# Global coherence of a Gaussian Schell-model X-ray source: one direction or two?

**Question**

I am planning coherent diffraction from a patterned film at a multibend storage ring. The electron emittance is 100 pm rad in each transverse direction, and the photon energy is 12 keV. I treat the source as a Gaussian Schell-model source and want the global degree of coherence of the full two-dimensional beam. The formula $\zeta=\lambda/(4\pi e)$ contains a single photon-beam emittance $e$. How does the second direction enter?

---

**Answer**

It enters as a second factor. The formula gives the coherence of one transverse direction, and the beam's coherence is the product $\zeta_x\zeta_y$. For your ring this is 0.00577, whereas the one-dimensional value is 0.0760.

## Conventions and premises

- All sizes and angles are rms values of intensity distributions, $k=2\pi/\lambda$, and angles are small. Emittances are quoted in pm rad.
- $W(\mathbf r_1,\mathbf r_2)$ is the cross-spectral density at one photon energy, and $S(\mathbf r)=W(\mathbf r,\mathbf r)$ is the spectral density.
- $W$ factorises into a horizontal and a vertical part, $W=W_x(x_1,x_2)\,W_y(y_1,y_2)$.
- Each electron radiates a coherent Gaussian mode with its waist in the source plane. Electron positions and angles are Gaussian and uncorrelated there. The ratio of rms size to rms angle is the same for electrons and mode (matched beams).

The two-dimensional global degree of coherence is defined as

$$\zeta=\frac{\iint |W(\mathbf r_1,\mathbf r_2)|^2\,d^2r_1\,d^2r_2}{\left(\int S(\mathbf r)\,d^2r\right)^2}.$$

## A wrong attempt (its final answer is wrong)

> 1. The wavelength is $\lambda=hc/E=$ 103.3 pm, so $\lambda/4\pi=$ 8.22 pm rad.
> 2. For matched beams the photon emittance is $e=\varepsilon+\lambda/4\pi=$ 108 pm rad, where $\varepsilon$ is the electron emittance.
> 3. Hence $\lambda/(4\pi e)=$ 0.0760.
> 4. The global degree of coherence of the beam is therefore $\zeta=$ 0.0760.

## The symptom

The answer does not depend on the vertical direction. Double the vertical electron emittance to 200 pm rad, leave the horizontal one alone, and the attempt still returns 0.0760.

The definition does not allow this. Hold the vertical coherence length $\xi_y$ fixed and let the vertical source size $\sigma_y$ grow far beyond it. In the numerator, the mean position of the two points ranges over a width proportional to $\sigma_y$, but their separation ranges over a width proportional to $\xi_y$. The numerator therefore grows as $\sigma_y\xi_y$ and the denominator as $\sigma_y^2$. The coherence must fall to zero, yet the attempt keeps it constant.

## The faulty line

Line 4 is at fault. Lines 1 to 3 correctly compute $\zeta_x$, the coherence of the horizontal factor $W_x$. Line 4 renames it $\zeta$, which amounts to setting $\zeta_y=1$.

## The mended derivation

**Step 1: coherence in one direction.** Take

$$W_x(x_1,x_2)=S_0\exp\!\left[-\frac{x_1^2+x_2^2}{4\sigma^2}-\frac{(x_1-x_2)^2}{2\xi^2}\right],$$

with rms source size $\sigma$ and coherence length $\xi$. Put $u=(x_1+x_2)/2$ and $v=x_1-x_2$. The Jacobian is 1 and $(x_1^2+x_2^2)/2=u^2+v^2/4$, so

$$\iint|W_x|^2dx_1dx_2=S_0^2\int e^{-u^2/\sigma^2}du\int e^{-Av^2}dv=\frac{\pi\sigma S_0^2}{\sqrt A},\qquad A=\frac1{4\sigma^2}+\frac1{\xi^2}.$$

The total power is $\int S_x\,dx=\sqrt{2\pi}\,\sigma S_0$. With $q=\xi/\sigma$, dividing by its square gives

$$\zeta_x=\frac{1}{2\sigma\sqrt A}=\frac{q}{\sqrt{4+q^2}}.$$

**Step 2: the same result in terms of emittance.** The angular distribution is proportional to

$$\iint W_x\,e^{-ik\theta(x_1-x_2)}dx_1dx_2\;\propto\;\int e^{-Av^2/2}\,e^{-ik\theta v}\,dv\;\propto\; e^{-(k^2\theta^2/A)/2}.$$

The rms angle is thus $\sigma'=\sqrt A/k$. The source plane is a waist, so the photon emittance is

$$e_x=\sigma\sigma'=\frac{\sigma\sqrt A}{k}=\frac{1}{2k\zeta_x}=\frac{\lambda}{4\pi\zeta_x},
\qquad\text{or}\qquad \zeta_x=\frac{\lambda}{4\pi e_x}.$$

**Step 3: from electrons to photons.** Let the single-electron mode have rms size $r$ and rms angle $r'$. It is fully coherent ($\xi\to\infty$), so the preceding step gives $rr'=\lambda/4\pi$. Let the electrons have rms size $a$ and rms angle $a'$, with $aa'=\varepsilon$.

Different electrons add incoherently, so $W_x$ is the average of the mode's cross-spectral density over displacements and tilts:

$$W_x\propto\exp\!\left[-\frac{u^2}{2(r^2+a^2)}-\frac{v^2}{8r^2}-\frac{k^2a'^2v^2}{2}\right].$$

This has the Schell-model form of step 1, with $\sigma^2=r^2+a^2$ and $A=1/(4r^2)+k^2a'^2$. Since $1/(2r)=kr'$, the rms angle obeys $\sigma'^2=r'^2+a'^2$.

Matching means $r/r'=a/a'=\beta$. Then $\sigma^2=\beta(\varepsilon+\lambda/4\pi)$ and $\sigma'^2=(\varepsilon+\lambda/4\pi)/\beta$, which gives

$$e_x=\varepsilon+\frac{\lambda}{4\pi}.$$

This confirms the photon emittance used in the attempt. The vertical direction obeys the same equations with its own emittance.

**Step 4: both directions.** Insert $W=W_xW_y$ into the two-dimensional definition. The numerator and the denominator each split into a horizontal and a vertical factor:

$$\boxed{\;\zeta=\zeta_x\zeta_y=\frac{\lambda^2}{16\pi^2e_xe_y}\;}$$

This replaces line 4.

## The size of the error for your ring

Both directions have the same electron emittance, so $e_x=e_y=e$ and $\zeta=\zeta_x^2$.

| Quantity | Value |
|---|---|
| Photon emittance $e$, each direction | 108 pm rad |
| Ratio $q=\xi/\sigma$, each direction | 0.152 |
| One-dimensional coherence $\zeta_x=\zeta_y$ | 0.0760 |
| Two-dimensional coherence $\zeta$ | 0.00577 |
| Wrong answer divided by right answer | 13.2 |

The attempt overstates the coherence by the factor $1/\zeta_y=4\pi e_y/\lambda=$ 13.2.

The error can also be read as a count of modes. If $N$ orthonormal, mutually incoherent modes each carry power $P$, the numerator of $\zeta$ is $NP^2$ and the denominator is $(NP)^2$, so $\zeta=1/N$. Thus $1/\zeta$ is the equivalent number of equally strong modes. The attempt implies 13.2 of them for the whole beam, while the product gives 173.

The mended result also passes the test that exposed the attempt. With the vertical electron emittance doubled to 200 pm rad, $e_y$ becomes 208 pm rad and $\zeta$ drops from 0.00577 to 0.00300.

The product $\zeta_x\zeta_y$ falls away from the attempt's constant value as the vertical electron emittance $\varepsilon_y$ becomes comparable with $\lambda/4\pi=$ 8.22 pm rad. Both are plotted against $\varepsilon_y$ at a photon energy of 12 keV, with the horizontal electron emittance held at 100 pm rad. The curves merge only at much smaller $\varepsilon_y$, where $\zeta_y$ approaches 1.

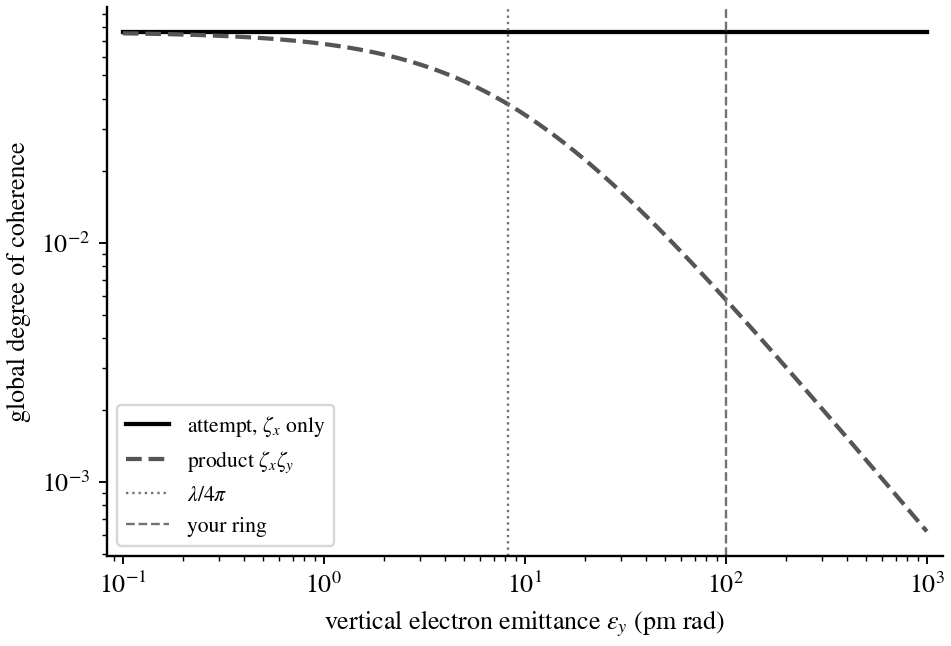

